# Calorimetric free energy of amorphous silicon relative to the crystal

In solid-phase epitaxial regrowth a crystal grows into an amorphous layer of the same substance. The driving force is the Gibbs energy that the layer gives up in becoming crystal. We derive this energy from heats, heat capacities and a residual entropy, and then evaluate it for a model of as-implanted, unrelaxed amorphous silicon at 500 K. At each stop marked **Predict**, write down an answer before reading on.

## 1. Conventions and premises

Extensive quantities are per mole of atoms, and $R=N_Ak_B$. The subscripts $a$ and $c$ denote the amorphous solid and the crystal. For any quantity $X$,

$$\Delta X=X_a-X_c ,$$

with both solids at the same temperature and pressure. The Gibbs energy is $G=H-TS$. Crystallisation changes it by $-\Delta G$, so a positive $\Delta G$ means that crystallisation lowers the Gibbs energy. Heat $Q$ is positive when it enters a sample. A prime marks a temperature that is integrated over.

**P1. Same substance, same pressure.** Both solids are homogeneous bulk phases of pure silicon at one constant hydrostatic pressure $p$. The work done on them is volume work. Surface, interface and shear-strain energies are not included.

**P2. The crystal.** The crystal is in internal equilibrium and has a non-degenerate ground state. By the third law, $S_c(0)=0$.

**P3. Frozen structure.** The enthalpy and entropy of the amorphous solid are functions of $T$, $p$ and a set $\xi$ of structural variables, such as the spread of bond angles and the number of coordination defects. *Unrelaxed* refers to the value $\xi_u$ left by implantation. *Relaxation* is a change of $\xi$ that leaves the solid amorphous. Below a temperature $T_r$ the structure stays at $\xi_u$ for the duration of a measurement, while the vibrations reach equilibrium at each temperature. Heating and cooling at fixed $\xi$ are reversible.

**P4. Residual entropy.** In a sample of $n$ moles, the structure $\xi_u$ is realised by $W\ge 1$ distinct bond networks. They have equal statistical weight and the same vibrational spectrum. The entropy of the amorphous solid includes their configurational entropy, $k_B\ln W$ for the whole sample.

**P5. Heat capacities.** The heat capacities $C_{p,c}$ and $C_{p,a}$, the latter taken at fixed $\xi$, are continuous in $T$. Near $T=0$ each is bounded by $AT^m$, with constants $A>0$ and $m>0$.

The temperature of interest $T$ and a reference temperature $T_0$ both lie below $T_r$. Since $\Delta G=\Delta H-T\Delta S$, we need the two differences $\Delta H(T)$ and $\Delta S(T)$.

## 2. The enthalpy difference

> **Predict.** A calorimeter measures heat. Which state function changes by the heat absorbed under P1? Does the process have to be reversible?

The first law with volume work reads $dU=\delta Q-p\,dV$. With $H=U+pV$ and constant $p$,

$$dH=dU+p\,dV=\delta Q. \tag{1}$$

The state function is the enthalpy. Reversibility was not used, so (1) applies to relaxation and crystallisation as well as to heating at fixed structure.

At fixed structure the heat capacity is defined by $\delta Q=C_p\,dT$. Equation (1) then gives $dH_a/dT=C_{p,a}$ and $dH_c/dT=C_{p,c}$. Subtraction yields $d\Delta H/dT=\Delta C_p$, and integration from $T_0$ to $T$ yields Kirchhoff's law:

$$\Delta H(T)=\Delta H(T_0)+\int_{T_0}^{T}\Delta C_p(T')\,dT'. \tag{2}$$

The heat capacities fix how $\Delta H$ changes with temperature. The constant $\Delta H(T_0)$ is a separate input, which Section 5 obtains from a calorimeter scan.

## 3. The entropy difference

> **Predict.** Crystallisation at $T_0$ would release the heat $\Delta H(T_0)$. May we divide this heat by $T_0$ to obtain $\Delta S(T_0)$?

We may not. The equation $\Delta S=\Delta H/T_0$ is the statement $\Delta G(T_0)=0$, so using it would assume that the two solids are in equilibrium with each other. None of the premises says that they are.

The relation $dS=\delta Q/T$ needs a reversible path. By P2 and P3, each solid has such a path of its own, namely heating at fixed structure. Along it $dS=C_p\,dT/T$, and for either solid

$$S(T)=S(\epsilon)+\int_{\epsilon}^{T}\frac{C_p(T')}{T'}\,dT',$$

where $\epsilon$ is any starting temperature between zero and $T$.

> **Predict.** At which starting temperature do the premises supply both entropies? Does the integral converge there?

They supply both at absolute zero. The factor $1/T'$ grows without bound there, but P5 limits the contribution of the lowest temperatures:

$$0\le\int_0^{\epsilon}\frac{C_p}{T'}\,dT'\le A\int_0^{\epsilon}T'^{\,m-1}\,dT'=\frac{A\epsilon^m}{m}.$$

The right side tends to zero with $\epsilon$, so the limit $\epsilon\to0$ exists. Taking it for both solids and subtracting gives

$$\Delta S(T)=\Delta S(0)+\int_0^{T}\frac{\Delta C_p(T')}{T'}\,dT'. \tag{3}$$

At $T=0$ the vibrations of each network are in their ground state and contribute no entropy. The count of networks remains, because cooling at fixed $\xi$ does not change $W$. With P2 and P4,

$$\Delta S(0)=\frac{k_B}{n}\ln W\ge0. \tag{4}$$

This is the residual configurational entropy. If the number of networks for $N=nN_A$ atoms is written as $W=w^N$, then (4) becomes $\Delta S(0)=R\ln w$.

## 4. The free energy

> **Predict.** Combine (2) and (3). With which sign does the residual entropy enter, and do the two integrals share a lower limit?

Substitution into $\Delta G=\Delta H-T\Delta S$ gives the result:

$$\boxed{\begin{aligned}\Delta G(T)={}&\Delta H(T_0)+\int_{T_0}^{T}\Delta C_p(T')\,dT'\\&-T\left[\Delta S(0)+\int_0^{T}\frac{\Delta C_p(T')}{T'}\,dT'\right]\end{aligned}} \tag{5}$$

It holds under P1 to P5, for $T$ and $T_0$ below $T_r$. The three inputs $\Delta H(T_0)$, $\Delta C_p$ and $\Delta S(0)$ must refer to the same structure $\xi_u$, since (2) and (3) were integrated at fixed $\xi$.

A positive residual entropy lowers $\Delta G$. The lower limits differ because each integral starts where its constant is known: at $T_0$ for the enthalpy and at zero for the entropy.

> **Predict.** Does $\Delta G(T)$ change if another reference temperature $T_0^*<T_r$ is chosen?

It does not. By (2), the new constant is $\Delta H(T_0^*)=\Delta H(T_0)+\int_{T_0}^{T_0^*}\Delta C_p\,dT'$. The new enthalpy integral runs from $T_0^*$ to $T$, and the two pieces join into the original integral from $T_0$ to $T$. The entropy bracket does not contain $T_0$.

> **Predict.** Differentiate (5) with respect to $T$. Three terms appear. Which two cancel?

The enthalpy integral contributes $\Delta C_p$. The product of $T$ and the bracket contributes two terms, and the bracket itself is $\Delta S(T)$:

$$\frac{d\Delta G}{dT}=\Delta C_p-\Delta S-T\,\frac{\Delta C_p}{T}=-\Delta S(T). \tag{6}$$

A second differentiation, using (3), gives $d^2\Delta G/dT^2=-\Delta C_p/T$. Where $\Delta S$ and $\Delta C_p$ are both positive, the curve $\Delta G(T)$ therefore falls and bends downward.

> **Predict.** A positive $\Delta C_p$ raises both $\Delta H$ and $\Delta S$. At given $\Delta H(0)$ and $\Delta S(0)$, does it raise or lower $\Delta G$?

Use the freedom just proved to choose $T_0=0$. The two integrals then have the same limits and can be merged:

$$\Delta G(T)=\Delta H(0)-T\Delta S(0)-\int_0^T\left(\frac{T}{T'}-1\right)\Delta C_p(T')\,dT'. \tag{7}$$

The weight $T/T'-1$ is positive for $0<T'<T$, so a positive $\Delta C_p$ lowers $\Delta G$. Each portion of extra heat taken up at $T'$ enters the enthalpy once, and enters $T\Delta S$ multiplied by $T/T'$, which exceeds one.

## 5. Obtaining the enthalpy constant from a scan

Take one mole of unrelaxed amorphous solid and one mole of crystal as a reference. Heat both through the same temperature programme, from $T_0$ to a temperature $T_1$ at which the first sample has become the same crystal as the reference. For each step of the programme define

$$\delta q=\delta Q_c-\delta Q_a ,$$

where $\delta Q_a$ is the heat absorbed by the sample that started amorphous. A release of heat by that sample makes a positive contribution to $\delta q$.

> **Predict.** The sample relaxes and crystallises irreversibly on the way. Does the total $\int\delta q$ give $\Delta H$ at the start of the scan, at the crystallisation temperature, or at the end?

Equation (1) holds along both paths, so

$$\int\delta Q_a=H_c(T_1)-H_a(T_0),\qquad \int\delta Q_c=H_c(T_1)-H_c(T_0).$$

Subtract the first from the second. The common final state cancels, leaving

$$\Delta H(T_0)=\int\delta q. \tag{8}$$

The total is the enthalpy difference at the start, whatever the sequence of changes in between. To evaluate it we specify a sequence.

**P6. Model scan.** The sample relaxes in one step at $T_r$, releasing the heat $q_r$. It crystallises in one step at $T_x$, with $T_r<T_x<T_1$, releasing the heat $q_x$. Between these events its structure is fixed, and from $T_r$ to $T_x$ the symbol $\Delta C_p$ refers to the relaxed solid. Each sample has a uniform temperature, equal to that of the surroundings with which it exchanges heat.

Away from the two events, $\delta q=-\Delta C_p\,dT'$ below $T_x$ and $\delta q=0$ above it. Adding the two releases turns (8) into

$$\Delta H(T_0)=q_r+q_x-\int_{T_0}^{T_x}\Delta C_p(T')\,dT'. \tag{9}$$

The enthalpy of the unrelaxed solid thus contains the heat of relaxation as well as the heat of crystallisation. If $q_r$ were left out with the other inputs unchanged, (5) would come out too low by $q_r$ at each temperature.

## 6. What the scan says about the residual entropy

> **Predict.** Repeat the argument of Section 5 with $\delta q/T'$ in place of $\delta q$. Do you obtain the value of $\Delta S(T_0)$, an upper bound or a lower bound?

The reference is heated reversibly. The other sample produces an entropy $\sigma$ in its irreversible steps, and the second law requires $\sigma\ge0$. The two entropy balances are

$$S_c(T_1)-S_a(T_0)=\int\frac{\delta Q_a}{T'}+\sigma,\qquad S_c(T_1)-S_c(T_0)=\int\frac{\delta Q_c}{T'}.$$

Subtracting the first from the second gives

$$\Delta S(T_0)=\int\frac{\delta q}{T'}-\sigma. \tag{10}$$

The heat readings give the integral but not $\sigma$, so they set an upper bound. For the scan of P6 the integral is

$$\int\frac{\delta q}{T'}=\frac{q_r}{T_r}+\frac{q_x}{T_x}-\int_{T_0}^{T_x}\frac{\Delta C_p}{T'}\,dT'.$$

Now write $\Delta S(T_0)$ by means of (3) and move its integral, which runs from zero to $T_0$, to the right side of (10). The two heat-capacity integrals join, and $\Delta S(0)=S_{\max}-\sigma$. Together with (4),

$$0\le\Delta S(0)\le S_{\max},\qquad S_{\max}=\frac{q_r}{T_r}+\frac{q_x}{T_x}-\int_0^{T_x}\frac{\Delta C_p}{T'}\,dT'. \tag{11}$$

The residual entropy is therefore an input to (5) that the scan confines to an interval.

> **Predict.** Which end of this interval gives the smallest $\Delta G$?

Equation (5) is linear in $\Delta S(0)$ with slope $-T$, so the upper end does. Insert (9) and $\Delta S(0)=S_{\max}$ into (5). The enthalpy integrals combine into $-\int_T^{T_x}\Delta C_p\,dT'$, and the entropy integrals combine into $+T\int_T^{T_x}(\Delta C_p/T')\,dT'$. Hence

$$\begin{aligned}\Delta G_{\min}(T)={}&q_r\left(1-\frac{T}{T_r}\right)+q_x\left(1-\frac{T}{T_x}\right)\\&-\int_T^{T_x}\left(1-\frac{T}{T'}\right)\Delta C_p\,dT'.\end{aligned} \tag{12}$$

The upper bound $\Delta G_{\max}$ is (5) with $\Delta S(0)=0$. The two bounds differ by $TS_{\max}$.

## 7. From free energy to regrowth

**P7. Interface kinetics.** At each site of a planar interface, atoms join the crystal at a rate $k_+$ and return to the amorphous solid at a rate $k_-$. One net transfer per site advances the interface by a distance $\lambda$. The amorphous side keeps the structure $\xi_u$, and the rates obey local detailed balance, $k_+/k_-=\exp(\Delta G/RT)$.

> **Predict.** At fixed $k_+$, does the regrowth velocity grow without limit as $\Delta G$ increases?

The velocity is the step length times the net rate, $v=\lambda(k_+-k_-)$. Eliminating $k_-$ gives

$$v=\lambda k_+\,\phi,\qquad \phi=1-\exp\left(-\frac{\Delta G}{RT}\right). \tag{13}$$

The factor $\phi$ has the sign of $\Delta G$, so the crystal advances when $\Delta G>0$. It increases with $\Delta G$ and stays below one, so the velocity stays below $\lambda k_+$. Equation (5) fixes $\phi$, while $\lambda k_+$ is a separate kinetic input.

## 8. A model for the heat capacities

Equations (5), (9) and (11) need $\Delta C_p$ from zero up to $T_x$. One further premise supplies it.

**P8. Debye solids.** Each solid has three harmonic modes per atom, with frequencies independent of temperature and volume. There is then no thermal expansion, and $C_p=C_V$. The frequencies extend up to $\omega_D=k_B\theta/\hbar$, where $\theta$ is the Debye temperature. With $u=\omega/\omega_D$, the fraction of modes in $du$ is $3u^2\,du$ for $0\le u\le1$. The crystal has the Debye temperature $\theta_c$. The amorphous solid has $\theta_a<\theta_c$, both before and after relaxation.

For one mode define

$$y=\frac{\hbar\omega}{2k_BT}=\frac{u\theta}{2T}.$$

Its levels are $(j+\tfrac12)\hbar\omega$, and its partition function is a geometric series:

$$Z=\sum_{j=0}^{\infty}e^{-(2j+1)y}=\frac{1}{2\sinh y}.$$

Since $dy/dT=-y/T$, the mean energy $k_BT^2\,d\ln Z/dT$ equals $k_BT\,y\coth y$. The temperature derivative of this energy is the heat capacity of the mode, $k_By^2/\sinh^2y$. The entropy is the mean energy divided by $T$, plus $k_B\ln Z$. Summing over the $3N_A$ modes of one mole gives

$$C(T,\theta)=9R\int_0^1u^2\,\frac{y^2}{\sinh^2y}\,du, \tag{14}$$

$$E(T,\theta)=9RT\int_0^1u^2\,y\coth y\,du, \tag{15}$$

$$S_v(T,\theta)=9R\int_0^1u^2\left[y\coth y-\ln(2\sinh y)\right]du. \tag{16}$$

Differentiation under the integral signs gives $\partial E/\partial T=C$ and $\partial S_v/\partial T=C/T$.

> **Predict.** Does this model satisfy P5? With which exponent $m$?

Change the variable in (14) from $u$ to $y$. The integrand is positive, so extending the upper limit to infinity gives a bound:

$$C=9R\left(\frac{2T}{\theta}\right)^3\int_0^{\theta/2T}\frac{y^4}{\sinh^2y}\,dy\le\frac{12\pi^4}{5}R\left(\frac{T}{\theta}\right)^3,$$

where the integral to infinity equals $\pi^4/30$. Thus P5 holds with $m=3$. The same substitution in (16) gives $9R(2T/\theta)^3$ times an integral that tends to $\pi^4/90$, so $S_v$ vanishes at $T=0$.

Write $\Delta E(T)=E(T,\theta_a)-E(T,\theta_c)$, and define $\Delta S_v(T)$ in the same way. The two integrals in (5) become

$$\int_{T_0}^{T}\Delta C_p\,dT'=\Delta E(T)-\Delta E(T_0),\qquad\int_0^T\frac{\Delta C_p}{T'}\,dT'=\Delta S_v(T). \tag{17}$$

The zero-point energies contained in (15) cancel in the first of these, because they do not depend on temperature.

> **Predict.** What sign does $\theta_a<\theta_c$ give to $\Delta C_p$? Can $\Delta S_v$ grow without limit as $T$ rises?

The ratio $\sinh y/y=1+y^2/6+\dots$ has a power series with positive coefficients. Hence $y^2/\sinh^2y$ is less than one and decreases as $y$ increases. A smaller $\theta$ means a smaller $y$ at each $u$, so $\Delta C_p>0$ for $T>0$. It also follows from (14) that $C<3R$.

Next, $C$ depends on $T$ and $\theta$ through the ratio $\tau=T/\theta$, so we may write it as $\hat C(\tau)$. In this variable the entropy integrals of the two solids have the same integrand and differ in their upper limits. Their difference is

$$\Delta S_v(T)=\int_{T/\theta_c}^{T/\theta_a}\frac{\hat C(\tau)}{\tau}\,d\tau,\qquad 0<\Delta S_v(T)<3R\ln\frac{\theta_c}{\theta_a}. \tag{18}$$

The vibrational entropy difference is positive and bounded. With (4) and (6), it follows that $\Delta G$ of the model decreases as the temperature rises.

## 9. Numerical illustration: the unrelaxed state at 500 K

We evaluate (5) at $T=$ 500 K, for a scan that starts at $T_0=$ 300 K. The Debye temperature of crystalline silicon is a compiled value (Råsander 2015), taken as constant in accordance with P8. The parameters of the amorphous state and of its scan are assumed, so the results are those of this model of as-implanted silicon.

| Quantity | Value | Status |
|---|---|---|
| Debye temperature of the crystal, $\theta_c$ | 645 K | compiled |
| Debye temperature of the amorphous solid, $\theta_a$ | 550 K | assumed |
| Relaxation temperature, $T_r$ | 600 K | assumed |
| Heat of relaxation, $q_r$ | 4 kJ/mol | assumed |
| Crystallisation temperature, $T_x$ | 950 K | assumed |
| Heat of crystallisation, $q_x$ | 12 kJ/mol | assumed |
| Residual entropy, $\Delta S(0)/R$ | 0.2 | assumed |

Both $T$ and $T_0$ lie below $T_r$, as (5) requires.

> **Predict.** Is $\Delta H(T_0)$ larger or smaller than $q_r+q_x$? Which of the other three terms of (5) will be largest in magnitude?

**The enthalpy constant.** By (15) and (17), the integral of $\Delta C_p$ from $T_0$ to $T_x$ is 284 J/mol. It is positive, so (9) gives a value smaller than $q_r+q_x$, namely $\Delta H(T_0)=$ 15.72 kJ/mol.

**The enthalpy at $T$.** The integral of $\Delta C_p$ from $T_0$ to $T$ is 158 J/mol. Equation (2) then gives $\Delta H(T)=$ 15.87 kJ/mol.

**The entropy at $T$.** The residual entropy is 1.66 J/(mol K). Equation (16) gives $\Delta S_v(T)=$ 3.71 J/(mol K), below the bound of 3.97 J/(mol K) set by (18). Their sum is $\Delta S(T)=$ 5.37 J/(mol K).

**The free energy.** The four terms of (5), each rounded separately, are:

| Term | Contribution in kJ/mol |
|---|---|
| $\Delta H(T_0)$ | +15.72 |
| $\int_{T_0}^{T}\Delta C_p\,dT'$ | +0.16 |
| $-T\Delta S(0)$ | −0.83 |
| $-T\int_0^T(\Delta C_p/T')\,dT'$ | −1.85 |
| Sum, $\Delta G(T)$ | +13.19 |

Of the three terms that follow $\Delta H(T_0)$, the vibrational entropy term is the largest in magnitude.

> **Predict.** The residual entropy was assumed. Could another value, compatible with the same scan, reverse the sign of $\Delta G$?

Equation (11) gives $S_{\max}=$ 15.4 J/(mol K), and the assumed residual entropy lies inside the allowed interval. Across that interval $\Delta G$ runs from $\Delta G_{\min}=$ 6.32 kJ/mol to $\Delta G_{\max}=$ 14.0 kJ/mol. The lower bound is positive, so each allowed residual entropy gives a driving force towards the crystal.

The three free-energy curves in the figure fan out downward from the common value $\Delta H(0)$ as the temperature rises, while $\Delta H$ itself increases only slightly. They show (5) for the assumed $\Delta S(0)/R=$ 0.2 and for the two ends of the interval (11), with the Debye temperatures and the scan held at their tabulated values. The gap $TS_{\max}$ between the bounds widens in proportion to $T$, but $\Delta G_{\min}$ stays positive over the whole range below $T_r=$ 600 K.

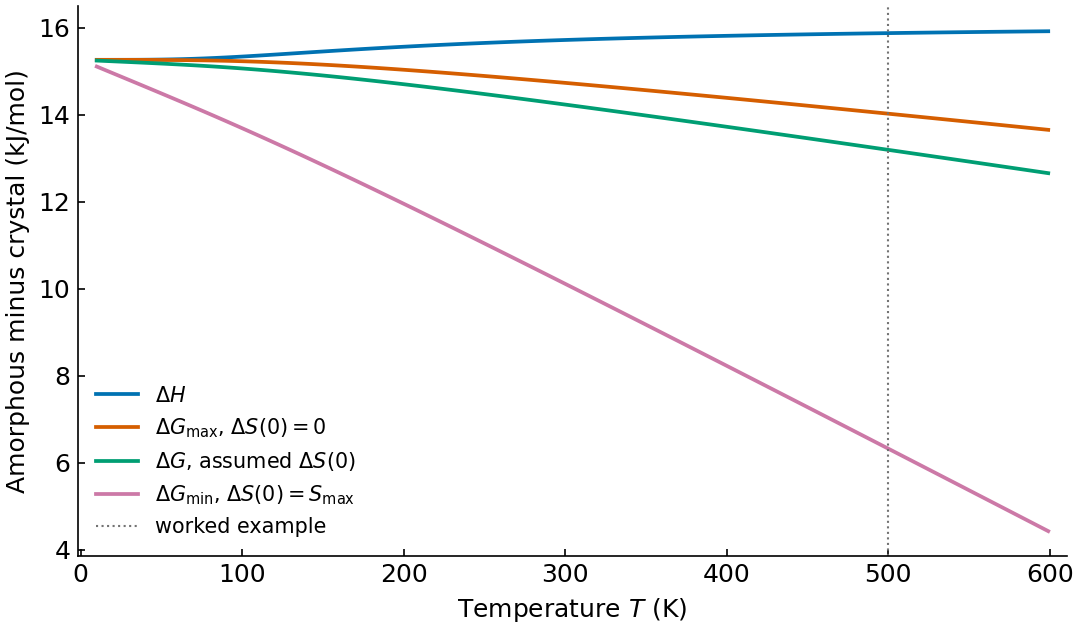

With the assumed residual entropy, the unrelaxed amorphous solid of the model lies above the crystal at 500 K by

**$\Delta G=$ 13.2 kJ/mol, or 0.137 eV per atom.**

This is 3.17 times $RT$, and by (13) the interface advances at the fraction $\phi=$ 0.958 of its limiting velocity $\lambda k_+$.